Crossover temperature of the thermal instanton: the rigid-lattice assumption

Problem. A hydrogen atom of mass m jumps between two neighbouring tetrahedral sites of bcc niobium.
(a) Derive the crossover temperature for a rigid lattice and mark where rigidity is used.
(b) Let the host move and find the crossover temperature again.
(c) Extract the first correction and its effect on the m^(−1/2) law.
(d) Evaluate the correction for a model of H and D in Nb.

Model and conventions

The coordinate x runs along the jump and is measured from its midpoint. The host is represented by one displacement q of mass M, which changes sign under the mirror that exchanges the two sites. The potential energy, taken to be the same for every isotope, is

U(x, q) = V(x) − c x q + ½Kq²,   V(x) = −½f x² + ¼g x⁴,   (1)

with f, g, K > 0 and c ≠ 0. The origin is the saddle point. Let β = 1/(k_B T), and let a dot denote the derivative with respect to imaginary time τ. The Euclidean action of a path of period βħ is

S = ∫ [½mẋ² + ½Mq̇² + U(x, q)] dτ,   0 ≤ τ ≤ βħ.

Its stationary paths obey

mẍ = −f x + g x³ − c q,   Mq̈ = Kq − c x,   (2)

which are Newton's equations on the inverted potential −U. A thermal instanton is a non-constant solution of (2) with period βħ.

Solution

(a) Rigid lattice

Rigidity enters at the first step: q is clamped at its saddle value 0, and the second equation of (2) is discarded. What remains is mẍ = V′(x), which conserves E = V(x) − ½mẋ².

The periodic orbits oscillate between turning points ±A, with E = V(A) and A² < f/g. On such an orbit

mẋ² = 2[V(x) − V(A)] = (A² − x²)[f − ½g(A² + x²)].

The substitution x = A sin θ gives the period

P = (4/ω_b) ∫ [1 − (gA²/(2f))(1 + sin²θ)]^(−1/2) dθ,   0 ≤ θ ≤ π/2,   (3)

where ω_b = √(f/m). The integrand increases with A at every θ. As E falls below the barrier top, P therefore grows monotonically from 2π/ω_b, and it diverges as A² → f/g.

An instanton runs through an orbit a whole number of times in the interval βħ. One exists if and only if βħ > 2π/ω_b, that is, for T below

T₀ = ħω_b/(2πk_B) = (ħ/(2πk_B)) √(f/m).   (4)

Clamping has served twice. It reduced the motion to one coordinate, so that energy conservation gave the period, and it left m as the sole mass in ω_b, so that T₀ ∝ m^(−1/2). A clamped orbit does not solve the full equations (2), because q = 0 would require c x = 0 at all τ.

(b) Moving host

Expand x(τ) = Σ x_n exp(iω_n τ), and likewise q(τ), with ω_n = 2πn/(βħ) and n running over all integers. The second equation of (2) gives

q_n = c x_n/(Mω_n² + K).   (5)

Inserting this in the first gives

Λ(ω_n) x_n + g (x³)_n = 0,   Λ(ω) = mω² − f − c²/(Mω² + K),   (6)

where (x³)_n is the Fourier coefficient of x³. The function Λ increases strictly with ω², from −f − c²/K at ω = 0 to infinity. It has one positive zero λ:

mλ² = f + c²/(Mλ² + K).   (7)

The period argument of (a) is replaced by the following one. Multiply (6) by ω_n² x_n*, where the star denotes the complex conjugate, and sum over n. By Parseval's theorem the cubic term becomes the period average, written ⟨…⟩, of gẋ d(x³)/dτ. Hence

Σ ω_n² Λ(ω_n) |x_n|² + 3g⟨x²ẋ²⟩ = 0.   (8)

The term n = 0 drops out. If ω₁ ≥ λ, no term in (8) is negative, so each must vanish. Then xẋ = 0 at all τ, x is constant, and by (5) so is q. There is no instanton for ω₁ ≥ λ.

For ω₁ just below λ, put x = A cos ω₁τ + O(A³). The first harmonic of cos³ω₁τ has the coefficient 3/4, so (6) gives, to leading order,

A² = −4Λ(ω₁)/(3g).

This is positive for ω₁ < λ and tends to zero as ω₁ → λ. An instanton thus grows continuously out of the saddle point. Since ω₁ = 2πk_B T/ħ, the crossover temperature is

T_c = ħλ/(2πk_B).   (9)

Equation (7) also states that −λ² is the negative eigenvalue of the mass-weighted Hessian of U at the saddle. The form of (4) survives, with ω_b replaced by the frequency of the unstable mode of atom and host together.

(c) First correction

Introduce the pure numbers

μ = m/M,   γ = c²/f²,   κ = K/f,   s = λ²/ω_b².

Equation (7) becomes (s − 1)(s + κμ) = γμ. Its positive root gives

T_c/T₀ = √s,   s = ½[1 − κμ + √((1 + κμ)² + 4γμ)].   (10)

At fixed f, c and K, the rigid result is the limit μ → 0. Solving order by order in μ gives s = 1 + γμ − γ(γ + κ)μ² + O(μ³), and the square root is

T_c/T₀ = 1 + ½γμ − (1/8)γ(5γ + 4κ)μ² + O(μ³).   (11)

The first correction is therefore

δ = ½γμ = c²m/(2f²M).   (12)

It raises the crossover temperature. At given f and c it does not contain the host stiffness K, which first appears in the second-order term. To first order λ² = f(1/m + γ/M), so the atom crosses the barrier with a reduced mass.

Because δ is proportional to m, the power law changes:

d ln T_c/d ln m = −½ + δ + O(μ²).   (13)

The host's share in the motion follows from (5). On the small orbit at T_c, the ratio q/x is the fraction

η = K/(Mλ² + K)

of its static value c/K. Equation (7) then reads mλ² = f + ηc²/K. Since 0 < η < 1,

T₀ < T_c < T_r,   T_r = T₀ √(1 + γ/κ).   (14)

Here T_r is what (4) would give with the relaxed barrier curvature f_r = f + c²/K in place of f. This curvature belongs to the potential U(x, cx/K) = −½f_r x² + ¼g x⁴, obtained by minimising U over q at each x.

(d) Size for a model of H in Nb

In a bcc lattice with cube edge a, the tetrahedral sites a(1/2, 1/4, 0) and a(1/4, 1/2, 0) are a distance d = a/(2√2) apart. An assumed a = 3.3 Å gives d = 1.17 Å.

Two further assumed parameters fix the potential. The relaxed barrier height is E_b = 0.15 eV. The energy released when q relaxes from 0 to cx/K, with the atom held at a site, is E_r = 0.05 eV. Placing the minima of the relaxed potential at x = ±d/2 gives

g = 4f_r/d²,   E_b = f_r d²/16,   E_r = ½(c²/K)(d/2)²,

and therefore

f = 2(2E_b − E_r)/(d/2)²,   c² = 2E_r K/(d/2)².

For the host we assume the mass of one Nb atom, M = 92.91 amu, and the stiffness of a cube of edge a under uniaxial strain, K = C₁₁a. The compiled room-temperature value listed by Blaschke is C₁₁ = 246.5 GPa. These choices give

K = 81.3 N/m,   f = 23.5 N/m,   |c| = 19.6 N/m,
γ = 0.691,   κ = 3.46.

In terms of the inputs, (12) reads

δ = KE_r d²m/[16M(2E_b − E_r)²].

The results that follow rest on the assumed parameters and are the model's. Each line gives H first and D second.

Mass m: 1.008 amu; 2.014 amu
Mass ratio μ: 0.0108; 0.0217
Barrier quantum ħω_b: 78.1 meV; 55.2 meV
Rigid-lattice T₀, from (4): 144.16 K; 101.99 K
First correction δ: 0.375 %; 0.749 %
First-order shift T₀δ: 0.54 K; 0.76 K
Second-order shift, from (11): -0.03 K; -0.07 K
T_c, from (10): 144.68 K; 102.69 K
Upper bound T_r, from (14): 157.92 K; 111.73 K

The isotope ratio T_c(H)/T_c(D) falls from the rigid value √(m_D/m_H) = 1.4135 to 1.4089. For H, the exponent (13) is -0.496 to first order.

On the small orbit for H, the host makes η = 3.59 % of its static displacement, so T_c lies near the lower bound in (14). Using the relaxed curvature in (4) would overestimate T_c by 13.2 K, more than twenty times the error made with the clamped curvature.

Dropping the rigid-lattice assumption thus raises the model's crossover temperature by 0.52 K for H and by 0.70 K for D, less than one per cent in both cases.

How light would the host have to be for the first correction to fail? The plot shows the relative shift T_c/T₀ − 1 from (10) and its first-order value δ against μ, with γ = 0.691 and κ = 3.46 held fixed. H and D lie where the two curves nearly coincide; the full result bends away as μ approaches 1/κ = 0.29 and, for a still lighter host, levels off towards the relaxed bound of 9.5 % set by (14).

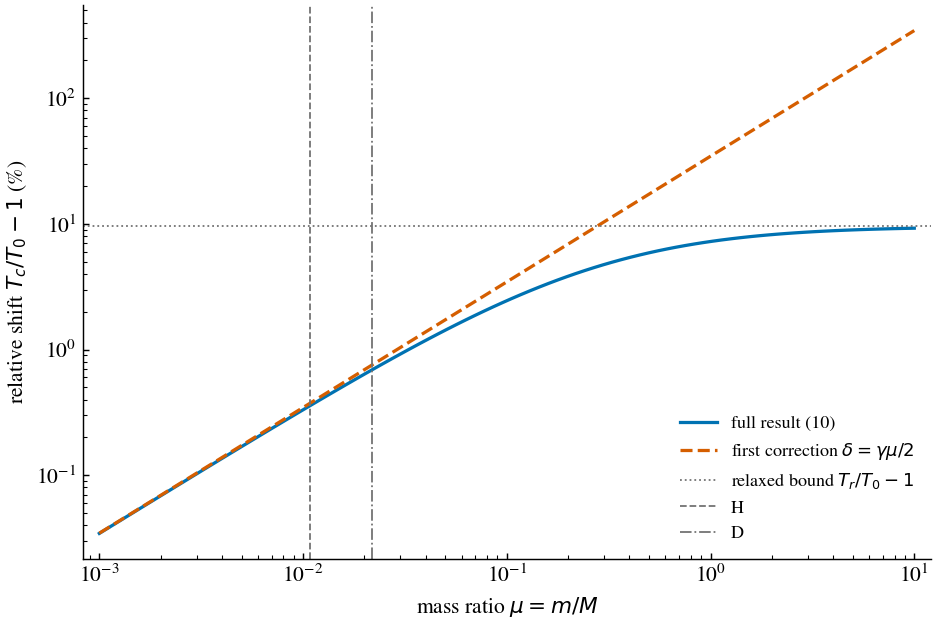

